# X-ray absorption as a projected density of empty states

The dipole absorption cross-section of a core level $(l,j)$ is a weighted sum of two densities of empty states, projected on the angular momenta $l+1$ and $l-1$ at the absorbing atom. This page derives the weights, including the prefactor, and applies them to the L$_{2,3}$ edge of crystalline Si, where the core level is 2p and the two channels are d and s.

## Premises and conventions

1. **Independent electrons.** Each electron moves in a fixed one-particle potential. The interaction between the excited electron and the core hole is left out.
2. **Weak light in the dipole approximation.** The light is linearly polarised along the real unit vector $\hat{\boldsymbol\epsilon}$. The field at the atom is the field of the wave in vacuum.
3. **Core level.** The level $(l,j)$ is full, with $2j+1$ electrons at energy $E_{lj}$. Its real radial function $\phi_c(r)$ vanishes outside a sphere of radius $S$ around the nucleus.
4. **Empty states.** They are products of an orbital $\psi_k$ of energy $E_k$ and a spin function. Both spins have the same orbitals, so the empty states carry neither spin-orbit coupling nor spin polarisation.
5. **Spherical potential inside the sphere.** For $r<S$ each empty orbital can then be expanded as

$$\psi_k(\mathbf r)=\sum_{\lambda\mu}a^k_{\lambda\mu}\,\phi_\lambda(r;E_k)\,Y_{\lambda\mu}(\mathbf n),\qquad \mathbf n=\mathbf r/r ,$$

where $\phi_\lambda$ is the real regular solution of the radial equation, normalised by $\int_0^S\phi_\lambda^2r^2\,dr=1$.

6. **Isotropy.** The absorbing site has cubic symmetry, or the sample is a powder of randomly oriented grains.

With this normalisation, $|a^k_{\lambda\mu}|^2$ is the probability of finding the electron inside the sphere with angular momentum $(\lambda,\mu)$. The projected density of states, **per atom, per spin and summed over $\mu$**, is

$$\rho_\lambda(E)=\sum_k\sum_{\mu}|a^k_{\lambda\mu}|^2\,\delta(E-E_k),$$

where $k$ runs over the empty orbitals. The radial integral is

$$R_\lambda(E)=\int_0^S\phi_\lambda(r;E)\,r^3\,\phi_c(r)\,dr .$$

It is a length: two powers of $r$ come from the volume element and one from the dipole operator.

## Step 1: from the golden rule to a cross-section

Let $e$ be the elementary charge. An electron in the field $E_0\hat{\boldsymbol\epsilon}\cos\omega t$ has the interaction energy

$$V(t)=eE_0\,(\hat{\boldsymbol\epsilon}\cdot\mathbf r)\cos\omega t .$$

The cosine splits into two exponentials with amplitude $1/2$ each, and one of them drives absorption. Fermi's golden rule gives the rate from a core state $c$ to an empty state $f$:

$$w_{cf}=\frac{2\pi}{\hbar}\,\frac{e^2E_0^2}{4}\,|\langle f|\hat{\boldsymbol\epsilon}\cdot\mathbf r|c\rangle|^2\,\delta(E_f-E_c-\hbar\omega).$$

The cross-section is the absorbed power $\hbar\omega\sum w_{cf}$ divided by the intensity $\varepsilon_0cE_0^2/2$. The field amplitude cancels, and the prefactor becomes

$$\frac{\pi e^2\omega}{\varepsilon_0c}=4\pi^2\alpha\,\hbar\omega,\qquad \alpha=\frac{e^2}{4\pi\varepsilon_0\hbar c}.$$

Therefore

$$\sigma_{lj}(\omega)=4\pi^2\alpha\,\hbar\omega\sum_{c,f}|\langle f|\hat{\boldsymbol\epsilon}\cdot\mathbf r|c\rangle|^2\,\delta(E_f-E_{lj}-\hbar\omega).\tag{1}$$

## Step 2: the spin sum gives the factor $(2j+1)/(2l+1)$

The sum over core states in (1) contains the projector $P_j=\sum_{m_j}|ljm_j\rangle\langle ljm_j|$. In the space of orbital angular momentum $l$ and spin $1/2$, with $\mathbf L$ and $\mathbf S$ in units of $\hbar$, the operator $\mathbf L\cdot\mathbf S$ has the eigenvalue $l/2$ for $j=l+1/2$ and $-(l+1)/2$ for $j=l-1/2$. The projectors are therefore

$$P_{l+1/2}=\frac{l+1+2\,\mathbf L\cdot\mathbf S}{2l+1},\qquad P_{l-1/2}=\frac{l-2\,\mathbf L\cdot\mathbf S}{2l+1}.$$

Inserting the two eigenvalues gives 1 and 0 for the first operator, and 0 and 1 for the second. For $l=0$ the second level does not exist.

The dipole operator does not act on spin, and by premise 4 both spins share the same final orbital. The sum over final spins is then a trace of $P_j$ over spin. Each component of $\mathbf S$ has zero trace, so the $\mathbf L\cdot\mathbf S$ terms drop out, while the unit operator contributes 2:

$$\operatorname{Tr}_{\rm spin}P_j=\frac{2j+1}{2l+1}\sum_m|lm\rangle\langle lm| .$$

Both cases are covered, since $2(l+1)=2j+1$ for $j=l+1/2$ and $2l=2j+1$ for $j=l-1/2$. The core spin-orbit coupling survives in this factor and in the energy $E_{lj}$. What remains is a purely orbital problem:

$$\sigma_{lj}=4\pi^2\alpha\,\hbar\omega\,\frac{2j+1}{2l+1}\sum_{ab}\hat\epsilon_a\hat\epsilon_b\,T_{ab}(E_{lj}+\hbar\omega),\tag{2}$$

$$T_{ab}(E)=\sum_{k,m}\langle\psi_k|r_a|\phi_cY_{lm}\rangle\langle\phi_cY_{lm}|r_b|\psi_k\rangle\,\delta(E-E_k).$$

## Step 3: isotropy replaces the polarisation by a trace

In the diamond structure the symmetry operations about an atom include twofold rotations about the cube axes and threefold rotations about the cube diagonals. Each of them maps the set of orbitals of a given energy onto itself, and the full core shell onto itself. Hence $T=GTG^{\mathsf T}$ for each rotation matrix $G$.

- A twofold rotation about $x$ reverses the signs of $T_{xy}$ and $T_{xz}$, so these vanish. The other axes remove the remaining off-diagonal elements.
- A threefold rotation permutes $x$, $y$ and $z$, so the diagonal elements are equal.

It follows that $T_{ab}=\delta_{ab}\,\tfrac13\sum_cT_{cc}$, and

$$\sum_{ab}\hat\epsilon_a\hat\epsilon_bT_{ab}=\frac13\sum_aT_{aa}$$

for any direction of polarisation. In a powder, averaging over grain orientations replaces $\hat\epsilon_a\hat\epsilon_b$ by $\delta_{ab}/3$ and gives the same trace.

## Step 4: the angular sum in one line

Write $r_a=r\,n_a$ and insert the expansion of $\psi_k$. The radial parts give $R_\lambda$, and the angular parts combine into the operator

$$A=\sum_a\sum_m n_a|lm\rangle\langle lm|n_a .$$

Its kernel follows from the addition theorem for spherical harmonics. With $x=\mathbf n\cdot\mathbf n'$,

$$A(\mathbf n,\mathbf n')=x\sum_mY_{lm}(\mathbf n)Y^*_{lm}(\mathbf n')=\frac{2l+1}{4\pi}\,x\,P_l(x).$$

Here $P_l(x)$ is a Legendre polynomial. Its recurrence relation

$$(2l+1)\,x\,P_l(x)=(l+1)P_{l+1}(x)+l\,P_{l-1}(x)$$

splits the kernel into two terms. Using the addition theorem backwards on each, with

$$\frac{P_\lambda(x)}{4\pi}=\frac1{2\lambda+1}\sum_\mu Y_{\lambda\mu}(\mathbf n)Y^*_{\lambda\mu}(\mathbf n'),$$

gives

$$A=\frac{l+1}{2l+3}\,\Pi_{l+1}+\frac{l}{2l-1}\,\Pi_{l-1},\qquad \Pi_\lambda=\sum_\mu|\lambda\mu\rangle\langle\lambda\mu| .\tag{3}$$

Three facts can be read from (3):

- **Selection rule.** The final angular momentum is $l+1$ or $l-1$. For $l=0$ the second term is absent.
- **No interference.** $A$ has no matrix element between $l+1$ and $l-1$, so the channels add as intensities.
- **No dependence on $\mu$.** Every $\mu$ in a channel has the same weight, so the sum over $\mu$ in $\rho_\lambda$ is all that is needed.

The trace provides a check. Since $\sum_an_a^2=1$, the trace of $A$ must equal the number of core orbitals, $2l+1$. The right-hand side of (3) has the trace $(l+1)+l$, as required.

## Step 5: the result

Equation (3) turns the trace of $T$ into

$$\sum_aT_{aa}(E)=\frac{l+1}{2l+3}R_{l+1}^2\rho_{l+1}+\frac{l}{2l-1}R_{l-1}^2\rho_{l-1}.$$

Together with (2) and Step 3 this gives

$$\boxed{\;\sigma_{lj}(\omega)=\frac{4\pi^2\alpha}{3}\,\hbar\omega\,\frac{2j+1}{2l+1}\left[\frac{l+1}{2l+3}R_{l+1}^2\rho_{l+1}+\frac{l}{2l-1}R_{l-1}^2\rho_{l-1}\right]_{E=E_{lj}+\hbar\omega}\;}\tag{4}$$

For the K edge, $l=0$ and $j=1/2$, so

$$\sigma_{\rm K}=\frac{8\pi^2\alpha}{9}\,\hbar\omega\,R_p^2\rho_p .$$

For the L$_3$ and L$_2$ edges, $l=1$ with $j=3/2$ and $j=1/2$. Define

$$F(E)=\frac25R_d^2\rho_d+R_s^2\rho_s .$$

Then

$$\sigma_{{\rm L}_3}=\frac{16\pi^2\alpha}{9}\,\hbar\omega\,F(E_{3/2}+\hbar\omega),\qquad
\sigma_{{\rm L}_2}=\frac{8\pi^2\alpha}{9}\,\hbar\omega\,F(E_{1/2}+\hbar\omega).\tag{5}$$

### Check by explicit integrals

The weights $2/5$ and $1$ can be verified with real orbitals. Take the core functions $p_b=\sqrt{3/4\pi}\,n_b$. For the final functions $d_{z^2}$ and $s$, the integral of $n_ap_b$ vanishes when $a\neq b$, because the integrand is then odd in $n_a$. The remaining amplitudes are:

| Component $a=b$ | to $d_{z^2}$ | to $s$ |
|---|---|---|
| $x$ | $-1/\sqrt{15}$ | $1/\sqrt3$ |
| $y$ | $-1/\sqrt{15}$ | $1/\sqrt3$ |
| $z$ | $2/\sqrt{15}$ | $1/\sqrt3$ |

The squares in the d column add up to $6/15=2/5$, and those in the s column to $1$. The products of the two columns add up to zero, which confirms that the interference cancels in the sum over components. For $d_{xy}$ the nonzero amplitudes are $1/\sqrt5$ for $n_xp_y$ and $1/\sqrt5$ for $n_yp_x$. Their squares again add up to $2/5$.

### Conventions that change the weights

- **Both spins counted.** If $\rho_\lambda$ includes both spins, it is twice the density used here, and the prefactor in (4) must be halved.
- **Average over $\mu$.** If the density is the average $\bar\rho_\lambda=\rho_\lambda/(2\lambda+1)$, the bracket in (4) becomes $(l+1)R_{l+1}^2\bar\rho_{l+1}+l\,R_{l-1}^2\bar\rho_{l-1}$. For the L edges the weights of d and s are then 2 and 1.
- **Sphere radius.** Suppose the sphere is enlarged while premise 5 still holds. The radial solution is then multiplied by a constant $\gamma$ through its normalisation, and $a^k_{\lambda\mu}$ by $1/\gamma$. So $R_\lambda^2$ gains $\gamma^2$, $\rho_\lambda$ gains $1/\gamma^2$, and the product is unchanged. A density and a radial integral must therefore refer to the same sphere.

## Numerical illustration: Si L$_{2,3}$ edge

The task is to find the cross-section per atom at a photon energy 2 eV above the L$_3$ threshold, and the share of each channel. The band gap is a compiled value, 1.12 eV at 300 K (listed by Dahvyd Wing, 2021). All other material parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| Depth $B$ of 2p$_{3/2}$ below the valence band maximum | 100 eV |
| Spin-orbit splitting $\Delta$ of the 2p level | 0.6 eV |
| Radial integral $R_s$ | 0.1 Å |
| Radial integral $R_d$ | 0.15 Å |
| Density $g_s$ at $E_1$ above the band minimum | 0.05 per eV |
| Density $g_d$ at $E_1$ above the band minimum | 0.05 per eV |
| Reference energy $E_1$ | 1 eV |

The densities are per atom and per spin. The radial integrals are taken as independent of energy and equal for both core levels. With $E$ now measured from the conduction band minimum, the model densities are assumed to be $\rho_\lambda(E)=g_\lambda\sqrt{E/E_1}$ for $E>0$.

**Photon energy.** The L$_3$ threshold lies at $B+E_g$, which is 101.12 eV. Adding the excess energy $w$ gives $\hbar\omega=$ 103.12 eV.

**Final energies.** An electron from 2p$_{3/2}$ arrives at $E=w$. The 2p$_{1/2}$ level is deeper by $\Delta$, so its electron arrives at $E=w-\Delta$, which is 1.40 eV.

**Weighted densities.** The model gives

$$F(E)=\left(\frac25R_d^2g_d+R_s^2g_s\right)\sqrt{E/E_1}.$$

Its value is 0.00134 Å²/eV for L$_3$ and 0.00112 Å²/eV for L$_2$.

**Cross-sections.** Equation (5) yields

- L$_3$: 1.77 × 10⁻¹⁸ cm²
- L$_2$: 7.42 × 10⁻¹⁹ cm²
- total: 2.52 × 10⁻¹⁸ cm² per atom

The ratio of L$_3$ to L$_2$ is $2\sqrt{w/(w-\Delta)}$, or 2.39. It exceeds the ratio 2 of the core occupations because, at one photon energy, the two levels probe different final energies and the model density rises with energy.

The L$_3$ and L$_2$ cross-sections are compared with their total in the plot, as functions of the excess energy $w$, with $\Delta$ fixed at 0.6 eV and the other parameters as in the table. L$_2$ sets in only at $w=\Delta$, where the total turns upwards a second time, and it stays below L$_3$ over the whole range.

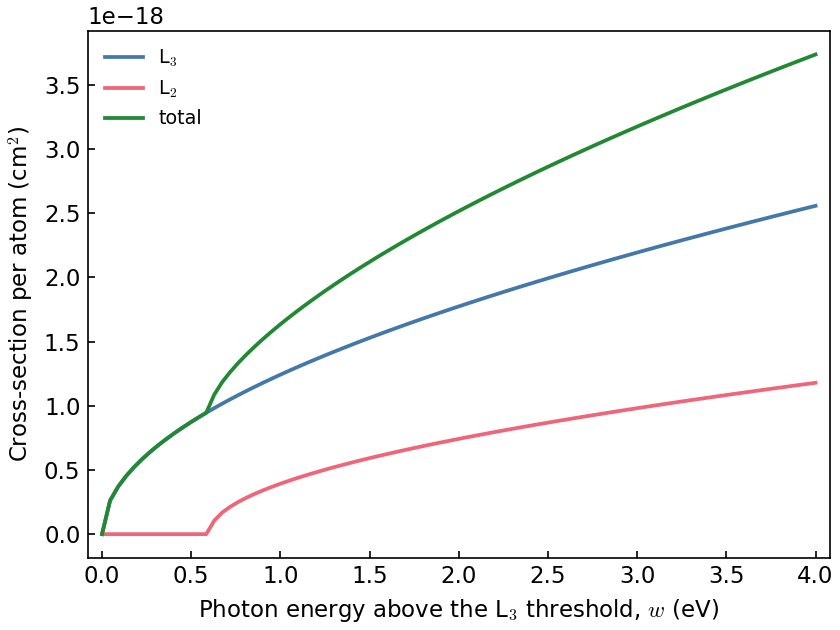

**Channels.** The d share of the total is

$$\frac{\tfrac25R_d^2g_d}{\tfrac25R_d^2g_d+R_s^2g_s},$$

which is 47.4 %, and the s share is 52.6 %. The two densities are equal and $R_d^2$ is 2.25 times $R_s^2$, yet the d channel supplies less than half of the absorption, because its angular weight is $2/5$ against 1 for s.